# Defocus phase and the error of the parabolic pupil

Let the wafer be displaced by $z$ from the focal plane in a medium of index $n$. A plane wave with pupil coordinate $s=n\sin\theta$ then acquires, relative to the axial wave, the path error

$$W(s)=z\left[n-\sqrt{n^2-s^2}\right].$$

The parabola $zs^2/(2n)$ underestimates the magnitude of $W$, and the leading term of its error is $zs^4/(8n^3)$. An axial and an oblique plane wave of the same polarisation are enough to show both statements in an image, because the sideways shift of their fringes is $W/s$.

## Premises and conventions

- **Light.** The field is monochromatic and coherent, with vacuum wavelength $\lambda$, wavenumber $k_0=2\pi/\lambda$ and time factor $e^{-i\omega t}$.
- **Medium.** A homogeneous, isotropic, lossless fluid of real index $n$ fills the space between lens and wafer at every wafer position.
- **Wafer.** The wafer is represented by a plane of observation that reflects nothing. The focal plane is $z=0$, and $z>0$ means that the wafer has moved away from the lens.
- **Pupil.** A wave at angle $\theta$ to the axis has $s=n\sin\theta$ and transverse wavenumber $k_0s$. The coordinate $s$ is not divided by the numerical aperture. The lens passes $|s|\le\mathrm{NA}<n$, rim included, and adds no aberration.
- **Polarisation.** In the two-wave and three-wave models the wave vectors lie in the $xz$ plane and the electric field points along $y$. This field is free of divergence, so Maxwell's equations reduce to the scalar Helmholtz equation for its amplitude $U(x,z)$. Intensity means $|U|^2$.

On this page "exact" means that a result solves the Helmholtz equation under these premises with no expansion in the angle.

The numbers refer to an ArF immersion lens with the given conditions $\lambda$ = 193 nm, NA = 1.35, water of index $n$ = 1.44, and $z$ = 60 nm.

## One wave: the square root and the parabola

The Helmholtz equation is

$$\partial_x^2U+\partial_z^2U+k_0^2n^2U=0 .$$

Factor out the axial wave by writing $U=e^{ik_0nz}A(x,z)$. The envelope $A$ obeys

$$\partial_x^2A+\partial_z^2A+2ik_0n\,\partial_zA=0. \tag{1}$$

Insert $A=\exp[ik_0(sx-wz)]$, where $w$ is the path lag behind the axial wave per unit of displacement. Equation (1) becomes $-s^2-w^2+2nw=0$, or

$$w=\frac{s^2}{2n}+\frac{w^2}{2n}. \tag{2}$$

With the abbreviation

$$q=\sqrt{n^2-s^2}=n\cos\theta ,$$

the two roots are $w=n\mp q$. They give $U=\exp[ik_0(sx\pm qz)]$, and the upper sign is the wave that travels away from the lens. Its path error is $W=wz$:

$$W(s)=z\,(n-q)=nz\,(1-\cos\theta). \tag{3}$$

Defocus therefore multiplies the amplitude of this wave by $e^{-ik_0W}$, in addition to the factor $e^{ik_0nz}$ that all waves share. Reversing the direction in which $z$ is counted changes the sign in front of $z$. Choosing the time factor $e^{+i\omega t}$ conjugates both phase factors. Neither choice changes $|W|$.

The parabolic model is defined by dropping $\partial_z^2A$ from (1). That term produced the $w^2$ in (2), so what remains is

$$W_2(s)=\frac{zs^2}{2n}. \tag{4}$$

The error of the parabola is the dropped term of (2), multiplied by $z$:

$$\Delta W=W-W_2=\frac{z\,(n-q)^2}{2n}. \tag{5}$$

For $s\ne0$, the quantities $W$, $W_2$ and $\Delta W$ all have the sign of $z$. Hence $|W_2|<|W|$ on both sides of focus.

## The smallest model: two waves

A single plane wave has the same intensity at every $x$ and $z$, so its phase leaves no trace in the image. Two waves is the smallest number that can show $W$. Take an axial wave of amplitude $a_0$ and an oblique wave of amplitude $a_1$ at $s>0$, both amplitudes real and positive in the focal plane:

$$U=e^{ik_0nz}\left[a_0+a_1e^{ik_0(sx-W)}\right].$$

The intensity is

$$I(x,z)=a_0^2+a_1^2+2a_0a_1\cos\left[k_0(sx-W)\right]. \tag{6}$$

This is a fringe pattern of pitch $p=\lambda/s$. Its mean and its modulation do not depend on $z$. The bright fringe that lies at $x=0$ in focus moves to the point where $sx=W$:

$$X=\frac{W}{s}=z\,\frac{1-\cos\theta}{\sin\theta}=z\tan\frac{\theta}{2}. \tag{7}$$

The bright planes thus bisect the angle between the two directions of travel. The shift is independent of the amplitudes, and it gives the path error directly as $W=sX$.

### The same two waves in the parabolic model

Replacing $W$ by $W_2$ in (6) leaves the pitch and the modulation unchanged and moves the fringe to

$$X_2=\frac{W_2}{s}=\frac{z}{2}\sin\theta .$$

Since $\tfrac12\sin\theta=\tan(\theta/2)\cos^2(\theta/2)$, the two shifts are related by

$$\frac{X_2}{X}=\frac{W_2}{W}=\cos^2\frac{\theta}{2},\qquad \frac{\Delta W}{W}=\sin^2\frac{\theta}{2}. \tag{8}$$

Here and in the other ratios $z\neq0$. The fraction of the shift that the parabola misses is fixed by the angle. Reducing $|z|$ reduces the absolute error in proportion and leaves this fraction as it is.

### The leading error and its bounds

The identity $s^2=(n-q)(n+q)$ turns (5) into

$$\Delta W=\frac{zs^4}{2n\,(n+q)^2}.$$

As $s\to0$, $q\to n$ and the denominator tends to $8n^3$. The leading error is therefore

$$W_4(s)=\frac{zs^4}{8n^3}. \tag{9}$$

With $n+q=2n\cos^2(\theta/2)$, the whole error is

$$\Delta W=\frac{W_4}{\cos^4(\theta/2)}. \tag{10}$$

For $0<\theta<\pi/2$ the factor $\cos^2(\theta/2)$ lies between $1/2$ and $1$, which for $z\neq0$ gives

$$|W_4|<|\Delta W|<4\,|W_4| . \tag{11}$$

The quartic term is a lower bound on the magnitude of the error. The corrected pupil $W_2+W_4$ consequently still underestimates $|W|$, and still gives too small a fringe shift.

### Numbers at the rim of the pupil

Put the oblique wave at $s=\mathrm{NA}$. Its angle in the water is 69.6°, the axial component is $q$ = 0.501, and the fringe pitch is $p$ = 143.0 nm.

| Quantity | Exact, $W$ | Parabola, $W_2$ | With quartic term, $W_2+W_4$ |
|---|---|---|---|
| Path error (nm) | 56.3 | 38.0 | 46.3 |
| Path error in units of $\lambda$ | 0.292 | 0.197 | 0.240 |
| Phase lag (degrees) | 105.1 | 70.8 | 86.4 |
| Fringe shift (nm) | 41.7 | 28.1 | 34.3 |

The parabola misses $\Delta W$ = 18.4 nm, which is 32.6 % of the path error. It misplaces the fringes by 13.6 nm, or 9.5 % of the pitch. The leading term is $W_4$ = 8.34 nm and accounts for less than half of the error: the factor $1/\cos^4(\theta/2)$ in (10) is 2.20.

## Adding the mirror wave: a symmetric grating image

Equation (3) is even in $s$, so a third wave at $-s$ has the same path error as the wave at $+s$. Give both the amplitude $a_1$. The field is then that of a symmetric grating imaged through its orders $0$ and $\pm1$:

$$U=e^{ik_0nz}\left[a_0+2a_1e^{-i\varphi}\cos Kx\right],\qquad K=\frac{2\pi}{p},\qquad \varphi=k_0W .$$

The field still consists of two transverse modes, a constant and a cosine, and defocus enters through their relative phase $\varphi$. Squaring the modulus gives

$$I=a_0^2+2a_1^2+4a_0a_1\cos\varphi\,\cos Kx+2a_1^2\cos2Kx . \tag{12}$$

The two oppositely moving fringe patterns have combined into a stationary one of amplitude proportional to $\cos\varphi$. The term in $\cos2Kx$ comes from the pair $\pm s$, whose path errors cancel, and it does not change with $z$.

Define a signed contrast between the points $x=0$ and $x=p/2$. Their intensities are $a_0^2+4a_1^2\pm4a_0a_1\cos\varphi$, so

$$C=\frac{I(0)-I(p/2)}{I(0)+I(p/2)}=\frac{4a_0a_1}{a_0^2+4a_1^2}\cos\varphi . \tag{13}$$

A negative $C$ means that the point that was brighter in focus has become the darker of the two. The contrast first vanishes at $|\varphi|=\pi/2$, that is at $|W|=\lambda/4$. The exact and the parabolic distances from focus to this null are

$$z_0=\frac{\lambda}{4(n-q)},\qquad z_{0,2}=\frac{n\lambda}{2s^2}=\frac{z_0}{\cos^2(\theta/2)} . \tag{14}$$

At the null, (12) retains the second harmonic and the image has period $p/2$. The image repeats along the axis with period $4z_0$. Because the parabola underestimates the phase, it overestimates both the distance to the null and the repeat distance, by the same factor.

For the numbers keep $s=\mathrm{NA}$ and take the assumed model amplitudes $a_0$ = 1 and $a_1$ = 0.5. They make the prefactor in (13) equal to one, so $C=\cos\varphi$. The intensities and contrasts in the table belong to these amplitudes, while the position of the null is independent of them.

| Quantity | Exact | Parabola | With quartic term |
|---|---|---|---|
| $I(0)$ at $z$ = 60 nm | 1.48 | 2.66 | 2.13 |
| $I(p/2)$ at $z$ = 60 nm | 2.52 | 1.34 | 1.87 |
| Signed contrast $C$ | -0.260 | 0.328 | 0.063 |
| First null (nm) | 51.4 | 76.2 | 62.5 |

The displacement of 60 nm lies beyond the exact null and short of both approximate nulls. The exact image has reversed its contrast, whereas the parabola predicts the same sign as in focus. Adding the quartic term does not restore the correct sign.

## Comparison with the general statement

### Any coherent image is built from two-wave terms

Now allow any number of waves, with two-dimensional pupil coordinates $\mathbf s_j$ and complex vector amplitudes $\mathbf a_j$ perpendicular to their directions of travel. In a homogeneous isotropic medium each Cartesian component of the electric field obeys the Helmholtz equation. The steps from (1) to (3) therefore apply to each wave, with $s=|\mathbf s_j|$ and for either polarisation. With $\mathbf r=(x,y)$ and $W_j=W(|\mathbf s_j|)$,

$$\mathbf E(\mathbf r,z)=e^{ik_0nz}\sum_j\mathbf a_j\,e^{ik_0\mathbf s_j\cdot\mathbf r}\,e^{-ik_0W_j}.$$

For a continuous spectrum the sum becomes an integral over the pupil. In both cases defocus multiplies the pupil function by $e^{-ik_0W}$, which is the general statement. The intensity is

$$|\mathbf E|^2=\sum_{j,l}\mathbf a_j\cdot\mathbf a_l^*\,\exp\left\{ik_0\left[(\mathbf s_j-\mathbf s_l)\cdot\mathbf r-(W_j-W_l)\right]\right\}. \tag{15}$$

Each pair of distinct waves with $\mathbf a_j\cdot\mathbf a_l^*\neq0$ contributes a fringe of the kind in (6), with $W$ replaced by the difference $W_j-W_l$. The two-wave model is the single pair in which one partner is axial, so that its path error is zero. It isolates the general function $W(s)$ at one point of the pupil, and (5), (8), (10) and (11) hold for the path errors at every other off-axis point too.

For such a pair in the $xz$ plane with signed angles $\theta_1\ne\theta_2$, the fringe in (15) moves by

$$X_{12}=\frac{W(s_1)-W(s_2)}{s_1-s_2}=z\tan\frac{\theta_1+\theta_2}{2}.$$

Setting $\theta_2=0$ recovers (7). Setting $\theta_2=-\theta_1$ gives zero, and the parabola gives zero as well because it is even in $s$. A symmetric pair cannot distinguish the two pupils, so the smallest model needs two waves with unequal $|s|$.

### The series and the error across the pupil

The binomial series of the square root converges for $|s|<n$ and gives

$$W=nz\sum_{j=1}^{\infty}\frac{1}{(2j-1)\,4^j}\binom{2j}{j}\left(\frac sn\right)^{2j}=\frac{zs^2}{2n}+\frac{zs^4}{8n^3}+\frac{zs^6}{16n^5}+\dots \tag{16}$$

Its first two terms are the $W_2$ and $W_4$ of the two-wave model. Every coefficient is positive, so every truncation underestimates $|W|$. At the rim the expansion variable is $(s/n)^2$ = 0.879. The first one, two, three and ten terms recover 67.4 %, 82.2 %, 88.7 % and 98.6 % of $W$.

The exact path error follows the parabola near the axis and then climbs away from it, until the gap reaches 18.4 nm at the rim, $s$ = 1.35. The figure shows $W(s)$ together with the first one, two and three terms of (16), for $z$ = 60 nm and $n$ = 1.44. Each added term narrows the gap, but every truncation stays below the exact curve.

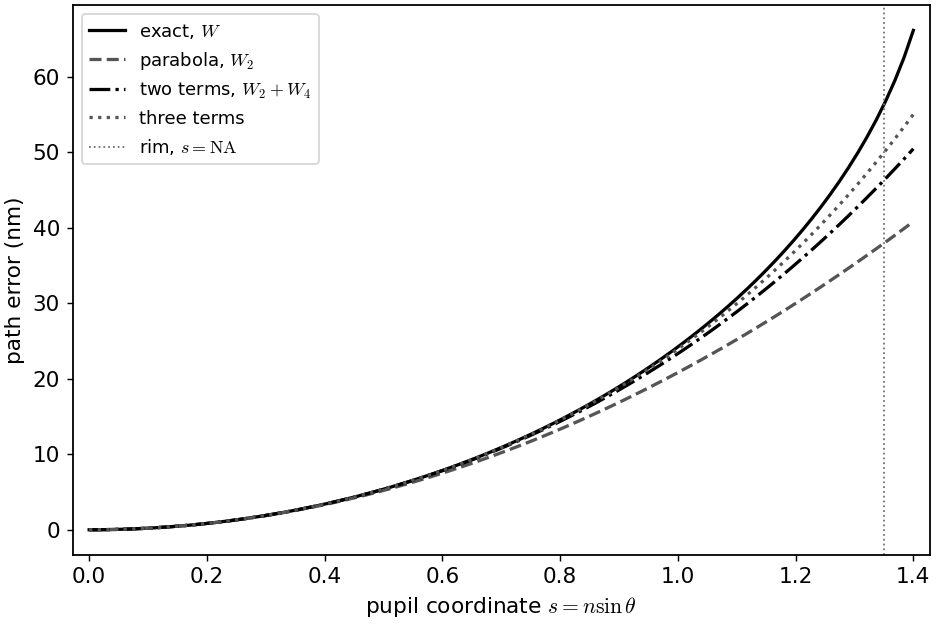

Moving the oblique wave through the pupil at $z$ = 60 nm gives the following values.

| $s/\mathrm{NA}$ | $W$ (nm) | $W_2$ (nm) | $\Delta W$ (nm) | $W_4$ (nm) | $\Delta W/W_4$ |
|---|---|---|---|---|---|
| 1/4 | 2.41 | 2.37 | 0.0335 | 0.0326 | 1.03 |
| 1/2 | 10.1 | 9.49 | 0.588 | 0.521 | 1.13 |
| 3/4 | 25.0 | 21.4 | 3.61 | 2.64 | 1.37 |
| 1 | 56.3 | 38.0 | 18.4 | 8.34 | 2.20 |

The last column is the factor $1/\cos^4(\theta/2)$ of (10). It starts from one on the axis and rises monotonically towards the rim.

### Where the parabola meets a tolerance

Require $|\Delta W|\le\delta$. By (5) this is $w\le w_\delta$ with $w_\delta=\sqrt{2n\delta/|z|}$. Equation (2) gives $s^2=w(2n-w)$, which increases with $w$ for $w<n$. Provided $w_\delta<n$, the tolerance is met for

$$|s|\le s_\delta=\sqrt{w_\delta\,(2n-w_\delta)} . \tag{17}$$

Take an assumed tolerance of 0.01 wavelengths, so that $\delta$ = 1.93 nm. At the given displacement $s_\delta$ = 0.885, which is 65.6 % of the pupil radius. Using $W_4$ in place of $\Delta W$ would give the larger limit 0.936, at which, by (11), the tolerance is already exceeded. For the whole pupil to meet the tolerance, (5) evaluated at the rim requires $|z|\le$ 6.31 nm.

## What a change of focus can absorb

With one oblique angle, the parabola reproduces the exact path error if it is evaluated at the false displacement $z'=z/\cos^2(\theta/2)$, as (8) shows. For the rim wave $z'$ = 89.0 nm. This factor depends on the angle, so for $z\neq0$ a single $z'$ cannot reproduce the path error $W$ at two different nonzero values of $|s|$.

Let $q_A=\sqrt{n^2-\mathrm{NA}^2}$. The parabola matched at the rim is $zs^2/(n+q_A)$. Using $s^2=(n-q)(n+q)$ again, its residual is

$$D(s)=\frac{zs^2}{n+q_A}-W(s)=z\,\frac{(n-q)(q-q_A)}{n+q_A}.$$

The residual vanishes on the axis and at the rim. Its magnitude is greatest at $q=(n+q_A)/2$, which corresponds to $s_*$ = 1.06, where

$$D_*=\frac{z\,(n-q_A)^2}{4\,(n+q_A)} . \tag{18}$$

Any other parabola, with a constant phase offset allowed, has the residual $D+g$, where $g$ is a linear function of $s^2$. Suppose that $|D+g|\le M$ over the pupil. On the axis and at the rim $D=0$, so $|g|\le M$ at both ends, and by linearity also at $s_*$. It follows that $|D_*|\le2M$. The constant $g=-D_*/2$ attains this bound, so the best parabola has a largest error of $|D_*|/2$.

For the given lens and displacement, $D_*$ = 6.81 nm and the best parabola is off by 3.41 nm, which exceeds the assumed tolerance. 

## Range of validity

Equations (3), (5) and (10) hold at any displacement for monochromatic waves that travel away from the lens with $|s|<n$, in a homogeneous, isotropic, lossless medium without reflection. The ratios (8) and the bounds (11) hold under the same premises for $z\neq0$ and $s\neq0$. The index $n$ is that of the medium whose thickness changes when the wafer moves. The image formulas (6) and (12) use in addition an aberration-free lens, real amplitudes in the focal plane, and an electric field perpendicular to the plane of the wave vectors.